# Appendix: The Thompson–Spaepen driving force for crystallisation

**Conventions.** A liquid and a crystal of the same composition are held at constant pressure. The crystal melts congruently at the temperature $T_m$, and below $T_m$ the undercooled liquid is treated as a metastable phase with well-defined thermodynamic functions. The symbol $\Delta$ in front of a thermodynamic function means liquid minus crystal, per mole of formula units:

$$\Delta G=G_{\text{liq}}-G_{\text{cr}},\qquad \Delta C_p=C_{p,\text{liq}}-C_{p,\text{cr}}.$$

A positive $\Delta G$ means that crystallisation lowers the Gibbs energy, so $\Delta G$ is the driving force. The enthalpy and entropy of fusion, $\Delta H_f>0$ and $\Delta S_f$, are the values of $\Delta H$ and $\Delta S$ at $T_m$. The undercooling is $\Delta T=T_m-T$, with $0<T<T_m$ throughout.

## Problem 1. From heat capacity to driving force

Express $\Delta G(T)$ through $\Delta S_f$ and the function $\Delta C_p(T)$.

**Solution.** At $T_m$ the two phases coexist, so $\Delta G(T_m)=0$. Since $\Delta G=\Delta H-T\Delta S$, this gives

$$\Delta S_f=\frac{\Delta H_f}{T_m}. \tag{1}$$

At constant pressure, $d\Delta G/dT=-\Delta S$ and $d\Delta S/dT=\Delta C_p/T$. Integrating each relation from $T$ up to $T_m$ gives

$$\Delta G(T)=\int_T^{T_m}\Delta S(T')\,dT',\qquad
\Delta S(T')=\Delta S_f-\int_{T'}^{T_m}\frac{\Delta C_p(T'')}{T''}\,dT''.$$

Insert the second relation into the first. The constant $\Delta S_f$ contributes $\Delta S_f\,\Delta T$. The remaining double integral covers the region $T\le T'\le T''\le T_m$. For fixed $T''$, the variable $T'$ runs from $T$ to $T''$, an interval of length $T''-T$. Carrying out the $T'$ integral first therefore leaves

$$\Delta G(T)=\Delta S_f\,\Delta T-\int_T^{T_m}\Delta C_p(T'')\,\frac{T''-T}{T''}\,dT''. \tag{2}$$

The weight $(T''-T)/T''$ is positive inside the interval. A liquid whose heat capacity exceeds that of the crystal thus has a smaller driving force than the linear term $\Delta S_f\,\Delta T$.

## Problem 2. Constant heat capacity difference

Let $\Delta C_p$ be independent of temperature. Evaluate equation (2), and find how the heat capacity enters close to $T_m$.

**Solution.** The integral splits into two elementary parts:

$$\int_T^{T_m}\left(1-\frac{T}{T''}\right)dT''=\Delta T-T\ln\frac{T_m}{T}.$$

Hence

$$\Delta G=\Delta S_f\,\Delta T-\Delta C_p\left[\Delta T-T\ln\frac{T_m}{T}\right]. \tag{3}$$

For the behaviour near melting, introduce the reduced undercooling $x=\Delta T/T_m$, so that $T=T_m(1-x)$ and $\ln(T_m/T)=-\ln(1-x)$. The bracket becomes

$$T_m\left[x+(1-x)\ln(1-x)\right]=T_m\left[\frac{x^2}{2}+\frac{x^3}{6}+\dots\right].$$

With equation (1), the driving force is

$$\Delta G=\Delta H_f\,x-\Delta C_pT_m\left[\frac{x^2}{2}+\frac{x^3}{6}+\dots\right]. \tag{4}$$

The heat capacity difference first appears in second order in the undercooling. The initial slope of the driving force is fixed by the entropy of fusion.

## Problem 3. Heat capacity difference equal to the entropy of fusion

Now set $\Delta C_p=\Delta S_f$. Find $\Delta H$, $\Delta S$ and $\Delta G$, and locate the maximum of the driving force.

**Solution.** In equation (3) the two terms $\Delta S_f\,\Delta T$ cancel. What remains is

$$\Delta G=\Delta S_f\,T\ln\frac{T_m}{T}=\Delta H_f\,\frac{T}{T_m}\ln\frac{T_m}{T}. \tag{5}$$

The enthalpy and entropy differences follow from integrating the same constant heat capacity:

$$\Delta H=\Delta H_f-\Delta S_f(T_m-T)=\Delta S_f\,T,$$

$$\Delta S=\Delta S_f\left(1-\ln\frac{T_m}{T}\right).$$

Their combination $\Delta H-T\Delta S$ returns equation (5), which confirms the cancellation by a second route.

Because $d\Delta G/dT=-\Delta S$, the driving force is stationary where $\Delta S=0$, which is at $\ln(T_m/T)=1$ or $T=T_m/e$. Above this temperature $\Delta S>0$ and $\Delta G$ falls on heating. Below it $\Delta S<0$ and $\Delta G$ rises on heating. The stationary point is therefore a maximum, with

$$\Delta G_{\max}=\frac{\Delta H_f}{e}.$$

In numbers, the maximum lies at 0.368 $T_m$ and reaches the same fraction of $\Delta H_f$.

## Problem 4. A rational form of the logarithm

Show that $\ln(T_m/T)$ may be replaced by $2(T_m-T)/(T_m+T)$, and bound the relative error of the replacement.

**Solution.** Define

$$y=\frac{T_m-T}{T_m+T},\qquad 0<y<1.$$

Then $1+y=2T_m/(T_m+T)$ and $1-y=2T/(T_m+T)$, so that

$$\frac{T_m}{T}=\frac{1+y}{1-y}.$$

The derivative of $\ln[(1+y)/(1-y)]$ is $2/(1-y^2)$. Subtracting the derivative of $2y$ leaves $2y^2/(1-y^2)$. Both functions vanish at $y=0$, and therefore

$$\ln\frac{T_m}{T}-2y=\int_0^y\frac{2s^2}{1-s^2}\,ds. \tag{6}$$

The integrand is positive for $0<s<y$, which gives the lower bound $\ln(T_m/T)>2y$. On the same interval $1-s^2>1-y^2$, which gives the upper bound

$$\ln\frac{T_m}{T}-2y<\frac{2}{1-y^2}\int_0^y s^2\,ds=\frac{2y^3}{3(1-y^2)}.$$

Divide by the logarithm and use $\ln(T_m/T)>2y$ in the denominator:

$$0<\frac{\ln(T_m/T)-2y}{\ln(T_m/T)}<\frac{y^2}{3(1-y^2)}.$$

Since $1-y^2=4TT_m/(T_m+T)^2$, the right-hand side simplifies, and

$$0<\frac{\ln(T_m/T)-2y}{\ln(T_m/T)}<\frac{(\Delta T)^2}{12\,T\,T_m}. \tag{7}$$

The replacement underestimates the logarithm, and the bound on its relative error is quadratic in the undercooling to leading order.

## Problem 5. The Thompson–Spaepen formula

Combine Problems 3 and 4. Compare the result with the logarithmic form near $T_m$ and at its maximum. Then determine how far it can fall below equation (3) if $\Delta C_p$ is constant but lies anywhere between zero and $\Delta S_f$.

**Solution.** Putting $2(T_m-T)/(T_m+T)$ in place of the logarithm in equation (5) gives

$$\boxed{\Delta G_{\text{TS}}=\frac{\Delta H_f\,(T_m-T)}{T_m}\;\frac{2T}{T_m+T}} \tag{8}$$

This is the Thompson–Spaepen driving force. Its first factor is the linear term $\Delta S_f\,\Delta T$. Its second factor equals $1-y$ and reduces the linear term.

*Near the melting point.* With $x=\Delta T/T_m$, equations (5) and (8) expand as

$$\frac{\Delta G}{\Delta H_f}=x-\frac{x^2}{2}-\frac{x^3}{6}-\dots,\qquad
\frac{\Delta G_{\text{TS}}}{\Delta H_f}=\frac{2x(1-x)}{2-x}=x-\frac{x^2}{2}-\frac{x^3}{4}-\dots$$

The first two orders agree. The forms separate at third order by $x^3/12$, which matches the leading term of the bound (7) multiplied by the leading term $x$.

*At the maximum.* Write $\theta=T/T_m$, so that $\Delta G_{\text{TS}}/\Delta H_f=2\theta(1-\theta)/(1+\theta)$. Setting the derivative to zero gives $\theta^2+2\theta-1=0$, whose positive root is $\theta=\sqrt2-1$. The value there is

$$\frac{\Delta G_{\text{TS,max}}}{\Delta H_f}=2(\sqrt2-1)^2=6-4\sqrt2.$$

The rational form thus peaks at 0.414 $T_m$ with a height of 0.343 $\Delta H_f$. The logarithmic form peaks at a lower temperature with a greater height.

*Other heat capacities.* Equation (3) is linear in $\Delta C_p$ and decreases with it, because its bracket is positive. For $0\le\Delta C_p\le\Delta S_f$ the driving force therefore lies between the logarithmic form (5) and the linear form:

$$\Delta S_f\,T\ln\frac{T_m}{T}\le\Delta G\le\Delta S_f\,\Delta T.$$

The value $\Delta G_{\text{TS}}$ lies below this whole range by Problem 4. The relative shortfall $1-\Delta G_{\text{TS}}/\Delta G$ grows with $\Delta G$, so it is largest at the linear end, where $\Delta G_{\text{TS}}=(1-y)\,\Delta S_f\,\Delta T$. Hence

$$0<\frac{\Delta G-\Delta G_{\text{TS}}}{\Delta G}\le\frac{T_m-T}{T_m+T}. \tag{9}$$

This bound vanishes as $T$ approaches $T_m$. Near melting, equation (8) therefore remains usable when $\Delta C_p$ is known no better than to lie in the stated range.

How far below the melting point does the choice between the three forms begin to matter? The linear, logarithmic and Thompson–Spaepen driving forces, each divided by $\Delta H_f$, are plotted against $T/T_m$, and they merge as $T$ approaches $T_m$. On cooling, the linear form soon pulls away from the other two, which stay close together until the undercooling is deep and pass through their separate maxima.

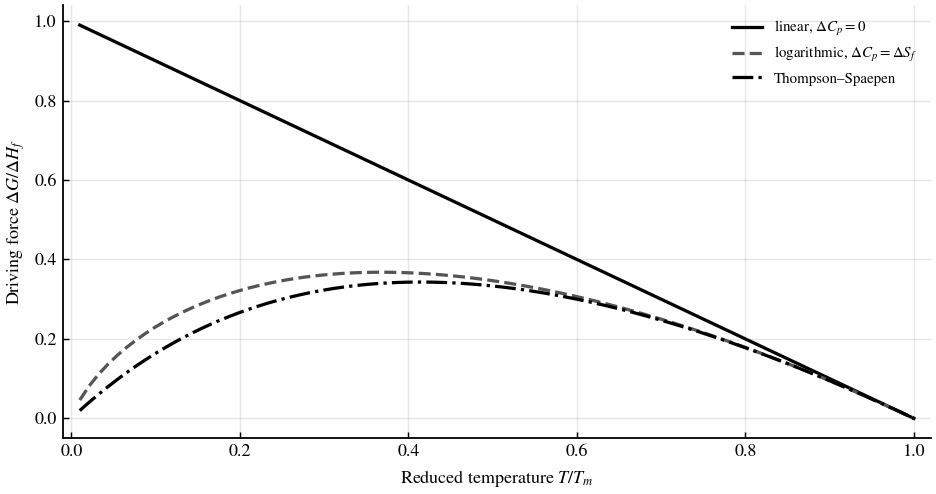

## Problem 6. From driving force to net attachment

Atoms cross the liquid–crystal interface one at a time. A formula unit contains $n$ atoms, and each atom carries the same share of the driving force. Attachment occurs at the rate $k_+$ and detachment at the rate $k_-$, with their ratio set by detailed balance. Find the net attachment rate.

**Solution.** The driving force per atom is $\Delta\mu=\Delta G/(nN_A)$. An atom that joins the crystal lowers the Gibbs energy by $\Delta\mu$, so detailed balance requires

$$\frac{k_-}{k_+}=\exp\left(-\frac{\Delta\mu}{k_BT}\right).$$

The net rate is

$$k_+-k_-=k_+\left(1-e^{-z}\right),\qquad z=\frac{\Delta\mu}{k_BT}.$$

Insert equation (8) and use $N_Ak_B=R$. The factor $T$ in the numerator of the driving force cancels the $T$ in the thermal energy:

$$z=\frac{2\,\Delta H_f}{nRT_m}\;\frac{T_m-T}{T_m+T}. \tag{10}$$

For $z>0$ the net fraction $1-e^{-z}$ lies between $z-z^2/2$ and $z$. Close to melting it is therefore proportional to the undercooling in leading order, and it vanishes at $T_m$, where attachment and detachment balance.

## Problem 7. A model compound with the stoichiometry of Sb₂Te₃ just below melting

A model phase-change compound has the stoichiometry of Sb₂Te₃, hence $n=5$. It melts congruently at an assumed temperature of 900 K with an assumed enthalpy of fusion of 100 kJ/mol per mole of formula units. Its heat capacity difference is assumed constant and equal to $\Delta S_f$. The liquid is undercooled by 20 K. Find the driving force, the error of the rational form, and the net attachment fraction. The results belong to this model.

**Solution.**

*Temperature and entropy.* The liquid is at $T=T_m-\Delta T$, which is 880 K. Equation (1) gives an entropy of fusion of 111 J/(mol K), and the heat capacity difference has the same value.

*Driving force.* The reduction factor $2T/(T_m+T)$ in equation (8) is 0.98876. The three forms of the driving force are:

| Form | Expression | $\Delta G$ in J/mol |
|---|---|---|
| linear | $\Delta S_f\,\Delta T$ | 2222.22 |
| logarithmic | $\Delta S_f\,T\ln(T_m/T)$ | 2197.35 |
| Thompson–Spaepen | equation (8) | 2197.25 |

The order of the values agrees with Problem 5: the linear form is the largest and the Thompson–Spaepen form the smallest.

*Error of the rational form.* Relative to the logarithmic form, equation (8) falls short by a fraction of 4.2084 × 10⁻⁵. The bound (7) permits 4.2088 × 10⁻⁵, and the calculated shortfall lies below it.

*Role of the heat capacity.* Suppose the assumption $\Delta C_p=\Delta S_f$ is relaxed to a constant anywhere between zero and $\Delta S_f$. Equation (9) then limits the shortfall of the Thompson–Spaepen value to 1.12 percent at this undercooling. In this model, the uncertainty about the heat capacity permits a larger error than the replacement of the logarithm does.

*Net attachment.* Divided among five atoms, the Thompson–Spaepen driving force is 4.55 meV per atom. The thermal energy $k_BT$ is 75.8 meV. Equation (10) gives $z=$ 0.0601, so the ratio of detachment to attachment is 0.942. The net fraction $1-e^{-z}$ is 0.0583.

Just below its melting point, the model compound therefore crystallises through a small difference between two nearly equal rates. The Thompson–Spaepen driving force sets that difference relative to the attachment rate.